# Which derivative needs the longer step?

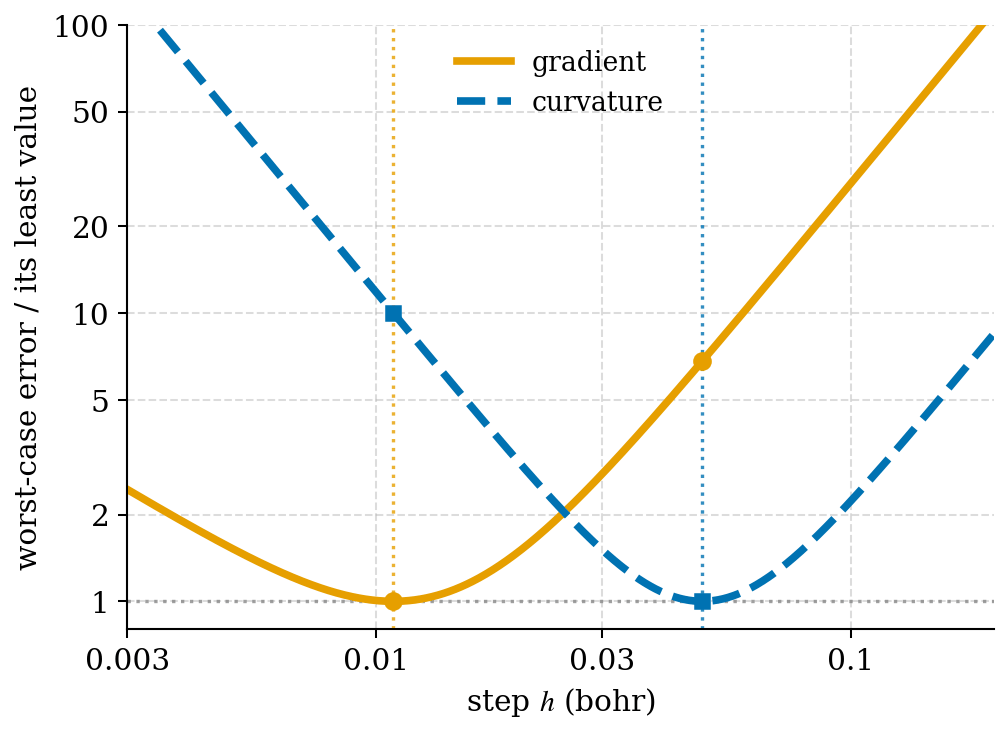

Many people expect a second derivative to need a finer step than a first: curvature is the more delicate quantity, so we should stay closer to the point. Look at where the two curves touch the bottom line. The dashed blue one, the curvature, does so well to the right of the orange one.

The molecule is hydrogen fluoride near its equilibrium bond length, in Hartree–Fock with the small 6-31G basis. We stretch and compress the bond by $h$ and take central differences of the energies. Each energy may carry numerical noise of up to $10^{-6}$ hartree. The curves show the leading-order worst-case error at this level of theory, each divided by its own minimum.

Now look at the left side. Follow blue from $h=0.01$ to half that step: the error grows nearly fourfold. Orange climbs far more gently. The gradient divides the noise by $h$, the curvature by $h^2$. On the right, where the Taylor series is cut off, both errors grow as $h^2$. So what sets the curvature apart is its noise, and the cure is a longer step.

What does it cost to reuse the gradient's step? Go up the orange dotted line to the blue square and read the factor. At its own best step, the curvature has a worst-case error of about 0.5%. Multiply by your factor, then halve the result, because a harmonic frequency goes as the square root of the curvature. For a stretch near 4000 cm⁻¹, that comes to roughly 100 cm⁻¹, from the choice of step alone.

Would better-converged energies bring the two steps together? Read the two dotted lines on the horizontal axis and take their ratio. With noise $\varepsilon$, the best gradient step shrinks as $\varepsilon^{1/3}$, the best curvature step only as $\varepsilon^{1/4}$. Their ratio therefore grows as $\varepsilon^{-1/12}$. Make the noise ten thousand times smaller, and the ratio you just read increases by $10^{4/12}\approx2.2$. Both steps get shorter, but in relative terms they move apart.

If you must take both derivatives from the same three energies, go to the crossing. The absolute errors are not equal there; they don't even have the same units. What is equal is the penalty, each error relative to its own best. Read its height. Move left and the curvature pays more; move right and the gradient does. No single step gives a smaller value for the larger of the two penalties.